# Appendix. Onset of return flow in a horizontal channel with axial heating

When the walls of a horizontal deposition channel become warmer downstream, the weight of the gas column between floor and ceiling decreases along the flow. The axial pressure gradient then depends on height, and near the ceiling it can drive gas against the net flow. For fully developed flow of mean speed $U$ between plates a distance $H$ apart, with axial temperature gradient $G>0$, it is shown below that this happens when $g\beta GH^3/(\nu U)$ exceeds 72. Here $g$ is the acceleration of gravity, $\beta$ the thermal expansion coefficient and $\nu$ the kinematic viscosity.

## A.1 Premises and conventions

The coordinate $x$ points along the net flow and $z$ points upward, so gravity acts in the $-z$ direction. The floor is at $z=-H/2$ and the ceiling at $z=+H/2$. The velocity components along $x$ and $z$ are $u$ and $w$, the pressure is $p$ and the temperature is $T$. A prime denotes $d/dz$. The results hold under five premises.

1. **Steady plane flow.** The plates are horizontal and unbounded in the spanwise direction. There is no spanwise velocity, and no field depends on time or on the spanwise coordinate.

2. **Boussinesq gas.** The gas is Newtonian, with constant viscosity $\mu$, thermal conductivity $k$ and specific heat $c_p$. Its density has the constant value $\rho_0$ in every term except the weight, where it is $\rho=\rho_0[1-\beta(T-T_0)]$ with $\beta>0$. This premise refers to a section of channel in which $\beta|T-T_0|\ll1$. The kinematic viscosity is $\nu=\mu/\rho_0$ and the thermal diffusivity is $\kappa=k/(\rho_0c_p)$.

3. **Passive precursor.** The deposition chemistry changes neither the density nor the flow rate and releases no heat in the gas. The energy balance of the gas consists of advection and conduction.

4. **Walls.** Both plates are impermeable, and the gas does not slip on them. The floor has the temperature $T_0+Gx+\Delta T/2$ and the ceiling $T_0+Gx-\Delta T/2$. Both $G$ and $\Delta T$ are constants, and $G$ is positive unless stated otherwise.

5. **Fully developed flow.** The velocity does not depend on $x$. The volume flow per unit width, $UH$, is prescribed, with

$$
U=\frac1H\int_{-H/2}^{H/2}u\,dz>0 . \tag{A1}
$$

*Return flow* means that $u<0$ somewhere between the plates.

Under premises 1 to 3, the balances of mass, axial momentum, vertical momentum and energy are

$$
\partial_xu+\partial_zw=0, \tag{A2}
$$

$$
\rho_0\,(u\,\partial_xu+w\,\partial_zu)=-\partial_xp+\mu\nabla^2u, \tag{A3}
$$

$$
\rho_0\,(u\,\partial_xw+w\,\partial_zw)=-\partial_zp+\mu\nabla^2w-\rho_0g\,[1-\beta(T-T_0)], \tag{A4}
$$

$$
u\,\partial_xT+w\,\partial_zT=\kappa\nabla^2T, \tag{A5}
$$

where $\nabla^2=\partial_x^2+\partial_z^2$.

## A.2 Reduction to ordinary differential equations

By premise 5, $\partial_xu=0$, so (A2) gives $\partial_zw=0$. Since $w$ vanishes at the impermeable plates, it vanishes throughout the gap. The flow is therefore parallel, $u=u(z)$, and the inertial terms on the left of (A3) and (A4) are zero. What remains is

$$
\partial_xp=\mu u'',\qquad \partial_zp=-\rho_0g\,[1-\beta(T-T_0)] . \tag{A6}
$$

The first relation balances the axial pressure gradient against the viscous force. The second states that the pressure is hydrostatic in each cross-section. To eliminate the pressure, differentiate the first with respect to $z$ and the second with respect to $x$, and equate the mixed derivatives:

$$
\nu u'''=g\beta\,\partial_xT . \tag{A7}
$$

The left side of (A7) is independent of $x$, so $\partial_xT$ is independent of $x$ as well. The temperature thus has the form $T=a(z)\,x+b(z)$. Inserting this form into (A5) gives

$$
u\,a=\kappa\,(a''x+b'') .
$$

This must hold over an interval of $x$, which requires $a''=0$. The function $a$ is then linear in $z$. By premise 4 it equals $G$ at both plates, and hence at every height. The gradient imposed on the walls is therefore the axial gradient of the whole gas:

$$
T=T_0+Gx+\theta(z),\qquad \theta(\mp H/2)=\pm\Delta T/2 . \tag{A8}
$$

With (A8), equations (A7) and (A5) become

$$
\nu u'''=g\beta G, \tag{A9}
$$

$$
\kappa\,\theta''=G\,u . \tag{A10}
$$

Equation (A9) does not contain $\theta$. It is of third order, and the two no-slip conditions together with (A1) supply three conditions. The velocity can therefore be found first, and the temperature follows from (A10).

## A.3 Velocity profile

Multiply (A9) by $\rho_0$ and integrate once. By the first relation of (A6), the result is the axial pressure gradient,

$$
\partial_xp=\mu u''=P+\rho_0g\beta Gz , \tag{A11}
$$

where the constant $P$ is the gradient on the midplane. The second term expresses the change in the weight of the gas. By the hydrostatic relation, the pressure at the floor exceeds that at the ceiling by the weight of the column per unit area, and this weight falls by $\rho_0g\beta GH$ per unit length downstream. Relative to the midplane, the pressure gradient thus pushes the lower gas forward and the upper gas backward.

Two further integrations give

$$
u=\frac{P}{2\mu}z^2+\frac{g\beta G}{6\nu}z^3+c_1z+c_2 .
$$

The sum of the two conditions $u(\pm H/2)=0$ yields $c_2=-PH^2/(8\mu)$, and their difference yields $c_1=-g\beta GH^2/(24\nu)$. With these constants the cubic factorises:

$$
u=\left(z^2-\frac{H^2}{4}\right)\left(\frac{P}{2\mu}+\frac{g\beta G}{6\nu}\,z\right). \tag{A12}
$$

The part proportional to $G$ is odd in $z$ and carries no net flow. The mean of $z^2-H^2/4$ across the gap is $-H^2/6$, so (A1) gives $U=-PH^2/(12\mu)$, or

$$
P=-\frac{12\mu U}{H^2} . \tag{A13}
$$

The midplane pressure gradient needed for a given flow rate is thus the same as in the unheated channel.

Introduce the scaled height $\zeta=2z/H$, which runs from $-1$ at the floor to $+1$ at the ceiling. Then $z^2-H^2/4=-H^2(1-\zeta^2)/4$, and (A12) becomes

$$
u=\frac32U\,(1-\zeta^2)-\frac{g\beta GH^3}{48\,\nu}\,\zeta\,(1-\zeta^2). \tag{A14}
$$

The first term is plane Poiseuille flow. The second is a buoyant counterflow whose amplitude is independent of $U$. It is directed toward the warm end in the lower half of the gap and toward the cold end in the upper half. The relative strength of the two terms is measured by

$$
\Lambda=\frac{g\beta GH^3}{\nu U},\qquad \lambda=\frac{\Lambda}{72} . \tag{A15}
$$

The ratio of the two coefficients in (A14) is $(\Lambda/48)/(3/2)=\lambda$, so the profile takes the form

$$
u=\frac32U\,(1-\zeta^2)(1-\lambda\zeta). \tag{A16}
$$

## A.4 Criterion for return flow

Between the plates the factor $1-\zeta^2$ is positive, so $u$ has the sign of $1-\lambda\zeta$. For $0\le\lambda\le1$ this factor is positive at every $|\zeta|<1$, and all the gas moves forward. For $\lambda>1$ it changes sign at $\zeta_0=1/\lambda$, which lies inside the gap, and $u$ is negative for $\zeta_0<\zeta<1$. For $G>0$, return flow therefore exists if and only if

$$
\boxed{\;\frac{g\beta GH^3}{\nu U}>72\;} \tag{A17}
$$

and the reversed gas forms a single layer adjacent to the ceiling.

Compared with the Poiseuille flow of the unheated channel, $\lambda=0$, the heated flow at the same mean speed $U$ gains forward velocity in the lower half of the gap and loses it in the upper half, as the figure shows by plotting (A16) against $\zeta$. At $\lambda=1/2$ all the gas still moves forward, and at the threshold $\lambda=1$ the profile meets the ceiling with zero slope. At $\lambda=2$ the velocity is negative between $\zeta_0=1/2$ and the ceiling.

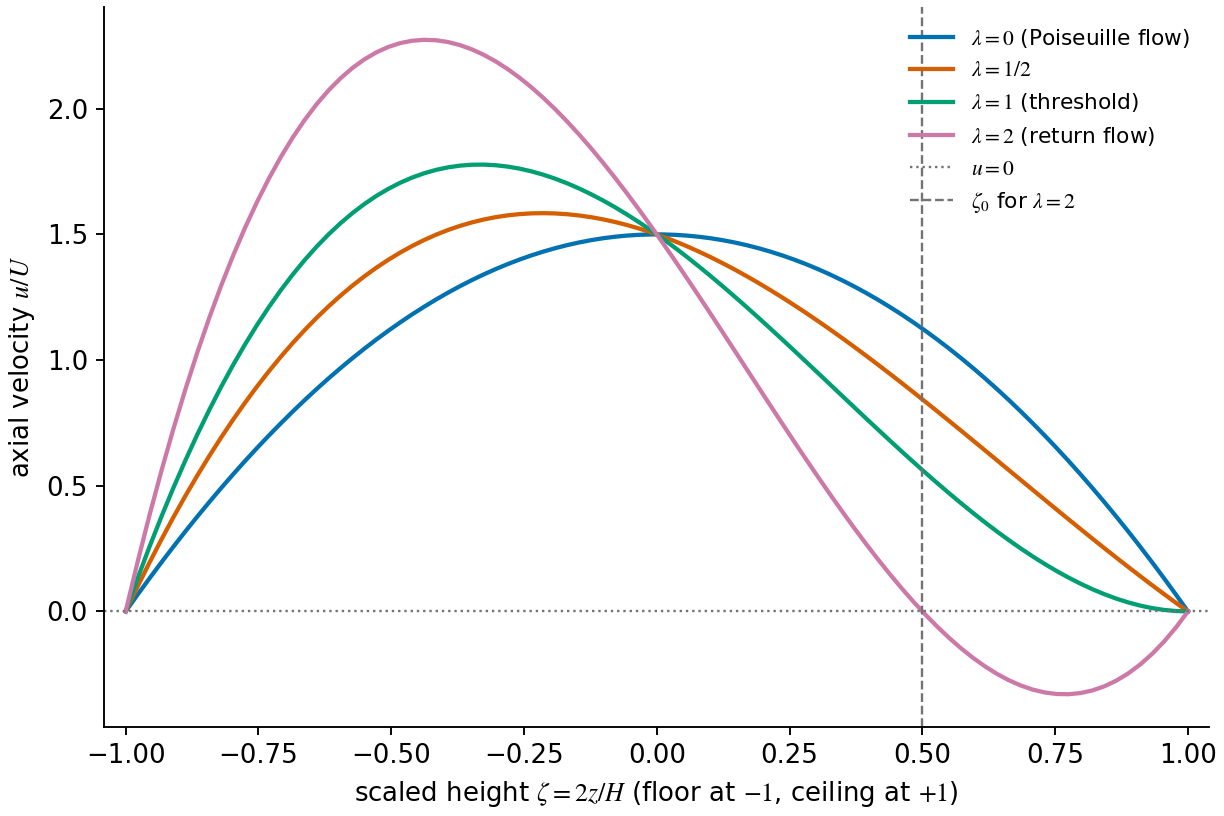

Define the Reynolds number and the Grashof number of the axial gradient with the full gap $H$ as the length:

$$
\mathrm{Re}=\frac{UH}{\nu},\qquad \mathrm{Gr}_G=\frac{g\beta GH^4}{\nu^2} .
$$

Their quotient is $\Lambda$, so (A17) is equivalent to

$$
\frac{\mathrm{Gr}_G}{\mathrm{Re}}>72 . \tag{A18}
$$

The number on the right belongs to this choice of length. If a length $\ell$ replaces $H$ in both definitions, the quotient is multiplied by $(\ell/H)^3$, so the threshold based on the half gap is 9. Neither $\kappa$ nor $\Delta T$ appears in (A9) or in its three conditions. Within premises 1 to 5, the threshold is therefore independent of the Prandtl number $\mathrm{Pr}=\nu/\kappa$ and of the constant temperature difference between the plates.

**Wall shear.** Differentiation of (A16) gives

$$
\frac{du}{d\zeta}=\frac32U\,(3\lambda\zeta^2-2\zeta-\lambda). \tag{A19}
$$

Let $\tau_b$ and $\tau_t$ be the forces per unit area that the gas exerts in the $+x$ direction on the floor and on the ceiling. Then $\tau_b=\mu u'(-H/2)$ and $\tau_t=-\mu u'(H/2)$. With $d/dz=(2/H)\,d/d\zeta$,

$$
\tau_b=\frac{6\mu U}{H}(1+\lambda),\qquad \tau_t=\frac{6\mu U}{H}(1-\lambda). \tag{A20}
$$

At the threshold the shear on the ceiling passes through zero, and the shear on the floor is twice its value in the unheated channel. The sum $\tau_b+\tau_t=12\mu U/H$ equals $-PH$, so the two wall forces balance the net pressure force on a slice of gas at any $\lambda$.

**Pressure gradient.** Substituting (A13) and (A15) into (A11) gives

$$
\partial_xp=\frac{12\mu U}{H^2}\,(3\lambda\zeta-1). \tag{A21}
$$

The pressure at the ceiling rises downstream once $\lambda>1/3$, that is, once $\Lambda>24$. For $24<\Lambda\le72$ the uppermost gas still moves forward against this rising pressure, drawn along by the viscous force $\mu u''>0$. At fixed $U$, reversal requires three times the temperature gradient at which the pressure gradient at the ceiling changes sign.

**Axial cooling.** The sign of $G$ was not used in deriving (A16), and that profile is unchanged when $\zeta$ and $\lambda$ both change sign. For $G<0$, return flow therefore appears at the floor, and it does so when $\Lambda<-72$.

## A.5 The return layer

In this section $\lambda>1$. The reversed layer extends from $\zeta_0=1/\lambda$ to the ceiling, so its thickness is

$$
\delta=\frac H2\left(1-\frac1\lambda\right). \tag{A22}
$$

It grows continuously from zero at the threshold and tends to $H/2$ as $\lambda\to\infty$.

The velocity vanishes at both edges of the layer, so by Rolle's theorem (A19) has a zero between them. The two zeros of (A19) have the product $-1/3$, so one is positive and one negative. The positive zero marks the fastest backward motion:

$$
\zeta_m=\frac{1+\sqrt{1+3\lambda^2}}{3\lambda} . \tag{A23}
$$

Let $Q(\zeta)$ be the net volume flow per unit width above the level $\zeta$. An antiderivative of $(1-\zeta^2)(1-\lambda\zeta)$ is $\zeta-\zeta^3/3+\lambda(1-\zeta^2)^2/4$. Using $2-3\zeta+\zeta^3=(1-\zeta)^2(2+\zeta)$, one obtains

$$
Q(\zeta)=\frac H2\int_\zeta^1u\,d\tilde\zeta=\frac{UH}{16}\,(1-\zeta)^2\left[4(2+\zeta)-3\lambda(1+\zeta)^2\right]. \tag{A24}
$$

At the floor this gives $Q(-1)=UH$, in agreement with (A1). At $\zeta=1/\lambda$ the square bracket equals $-(\lambda-1)(3\lambda+1)/\lambda$. The backward flow $Q_r=-Q(1/\lambda)$, as a fraction of the net flow, is then

$$
\frac{Q_r}{UH}=\frac{(\lambda-1)^3(3\lambda+1)}{16\,\lambda^3} . \tag{A25}
$$

As $\lambda\to1$ from above, the leading terms are $\delta\simeq H(\lambda-1)/2$ and $Q_r\simeq UH(\lambda-1)^3/4$. The thickness starts linearly in the distance from the threshold, and the returned flow starts with its third power.

Between the floor and $\zeta_0$ the velocity is positive, so $Q$ decreases monotonically from $UH$ to $-Q_r$ and vanishes at one level $\zeta_d$. Setting the square bracket in (A24) to zero gives $3\lambda y^2-4y-4=0$ for $y=1+\zeta_d$. The positive root is the one inside the gap:

$$
\zeta_d=\frac{2\left(1+\sqrt{1+3\lambda}\right)}{3\lambda}-1 . \tag{A26}
$$

The gas below this level carries the net flow $UH$. Above it, the forward and backward flows cancel.

## A.6 Temperature and pressure fields

The solution is completed by solving (A10). With the Péclet number $\mathrm{Pe}=UH/\kappa=\mathrm{Re}\,\mathrm{Pr}$ and the profile (A16), that equation reads

$$
\frac{d^2\theta}{d\zeta^2}=\frac38\,GH\,\mathrm{Pe}\left[(1-\zeta^2)-\lambda(\zeta-\zeta^3)\right].
$$

Integrating twice, with zero values at $\zeta=\pm1$, turns $1-\zeta^2$ into $-(1-\zeta^2)(5-\zeta^2)/12$ and turns $\zeta-\zeta^3$ into $-\zeta(1-\zeta^2)(7-3\zeta^2)/60$. The linear function $-\Delta T\,\zeta/2$ solves the homogeneous equation and supplies the wall values in (A8). Hence

$$
\theta=-\frac{\Delta T}{2}\,\zeta-\frac{GH\,\mathrm{Pe}}{32}\,(1-\zeta^2)\left[5-\zeta^2-\frac\lambda5\,\zeta\,(7-3\zeta^2)\right]. \tag{A27}
$$

On the midplane the gas is colder than the mean of the two wall temperatures by $5GH\,\mathrm{Pe}/32$.

The heat fluxes into the gas are $q_b=-k\theta'(-H/2)$ at the floor and $q_t=k\theta'(H/2)$ at the ceiling. From (A27),

$$
q_{b,t}=\frac{kG\,\mathrm{Pe}}{2}\left(1\pm\frac\lambda5\right)\pm\frac{k\,\Delta T}{H}, \tag{A28}
$$

with the upper signs for the floor. Their sum is $kG\,\mathrm{Pe}=\rho_0c_pUHG$, which is the rise per unit length of the enthalpy carried by the stream. Axial conduction adds nothing to this balance, because its flux $-kG$ is the same in every cross-section.

Integration of (A6) gives the pressure,

$$
p=p_0+Px-\rho_0gz+\rho_0g\beta\left[Gxz+\int_0^z\theta\,d\tilde z\right], \tag{A29}
$$

where $p_0$ is the operating pressure at $x=z=0$. The fields (A8), (A16), (A27) and (A29), with $w=0$, satisfy (A2) to (A5) and all the wall conditions. Each step leading to them was forced by the premises, so for a given $p_0$ they are the unique solution under those premises.

The condition in premise 2 can now be expressed through the parameters. For $|\zeta|\le1$ one has $(1-\zeta^2)(5-\zeta^2)\le5$. Also $|\zeta|(1-\zeta^2)\le2/(3\sqrt3)$ and $0<7-3\zeta^2\le7$, so the product of these two factors is less than 3. In a section $|x|\le L/2$ it follows that

$$
\beta|T-T_0|\le\varepsilon=\beta\left[\frac{GL}{2}+\frac{|\Delta T|}{2}+\frac{GH\,\mathrm{Pe}}{32}\left(5+\frac{3\lambda}{5}\right)\right]. \tag{A30}
$$

The inequality $\varepsilon\ll1$ is thus sufficient for that condition.

## A.7 The criterion for an ideal carrier gas

For an ideal gas of molecular mass $m$, the density is $\rho_0=p_0m/(k_BT_0)$, where $k_B$ is Boltzmann's constant. The expansion coefficient, $-\rho^{-1}(\partial\rho/\partial T)_p$, is $\beta=1/T_0$. By (A17), return flow occurs when the mean speed is below

$$
U_c=\frac{g\beta GH^3}{72\,\nu}=\frac{g\,G\,H^3\,p_0\,m}{72\,\mu\,k_BT_0^2}, \tag{A31}
$$

and $\lambda=U_c/U$. In terms of the mass flow per unit width, $J=\rho_0UH$,

$$
\Lambda=\frac{g\,G\,H^4\,p_0^2\,m^2}{\mu\,J\,k_B^2\,T_0^3} . \tag{A32}
$$

Take $\mu$ to be independent of pressure. At fixed $J$ and $T_0$, the parameter $\Lambda$ is then proportional to $Gp_0^2H^4$. A channel operating at $\lambda>1$ is brought back to the threshold by lowering any one of these three quantities to

$$
G_c=\frac{G}{\lambda},\qquad p_c=\frac{p_0}{\lambda^{1/2}},\qquad H_c=\frac{H}{\lambda^{1/4}}, \tag{A33}
$$

while the other two are held fixed.

## A.8 Numerical illustration: nitrogen in an oxide deposition channel

Consider a channel of height $H$ = 30 mm with N₂ carrier gas at $p_0$ = 100 kPa and $T_0$ = 700 K. Both walls have the gradient $G$ = 200 K/m, with $\Delta T=0$, and premises 1 to 5 are taken to hold in a section of length $L$ = 300 mm. The mean speed is $U$ = 10 mm/s, and $g$ = 9.81 m/s².

The carrier is modelled as an ideal gas of molecular mass 28 amu, with an assumed viscosity of 3.0 × 10⁻⁵ Pa s and an assumed Prandtl number of 0.7. The results below are those of this model gas.

The density is $\rho_0$ = 0.481 kg/m³ and the kinematic viscosity is $\nu$ = 62.4 mm²/s. These give $\mathrm{Re}$ = 4.81 and $\mathrm{Gr}_G$ = 584, so that $\mathrm{Gr}_G/\mathrm{Re}$ = 121. This exceeds 72, with $\lambda$ = 1.69, and the gas under the ceiling flows backward. The table lists the properties of the flow.

| Quantity | Equation | Value |
|---|---|---|
| Thickness of the return layer | (A22) | 6.10 mm |
| Velocity of the fastest returning gas | (A16), (A23) | −1.88 mm/s |
| Backward flow as a share of the net flow | (A25) | 2.55 % |
| Depth of the level $\zeta_d$ below the ceiling | (A26) | 9.47 mm |
| Shear on the floor | (A20) | 1.61 × 10⁻⁴ Pa |
| Shear on the ceiling | (A20) | −4.11 × 10⁻⁵ Pa |

The Péclet number is 3.37, and by (A27) the gas on the midplane is 3.16 K colder than the walls at the same $x$. The bound (A30) is $\varepsilon$ = 0.048, so the thermal change of density stays below one tenth of $\rho_0$ throughout the section.

By (A31), the return flow disappears when the mean speed is raised to $U_c$ = 16.9 mm/s. If the mass flow is instead held at $J$ = 1.44 × 10⁻⁴ kg/(m s), then by (A33) it disappears when the gradient is lowered to 119 K/m, or the pressure to 77.0 kPa, or the channel height to 26.3 mm.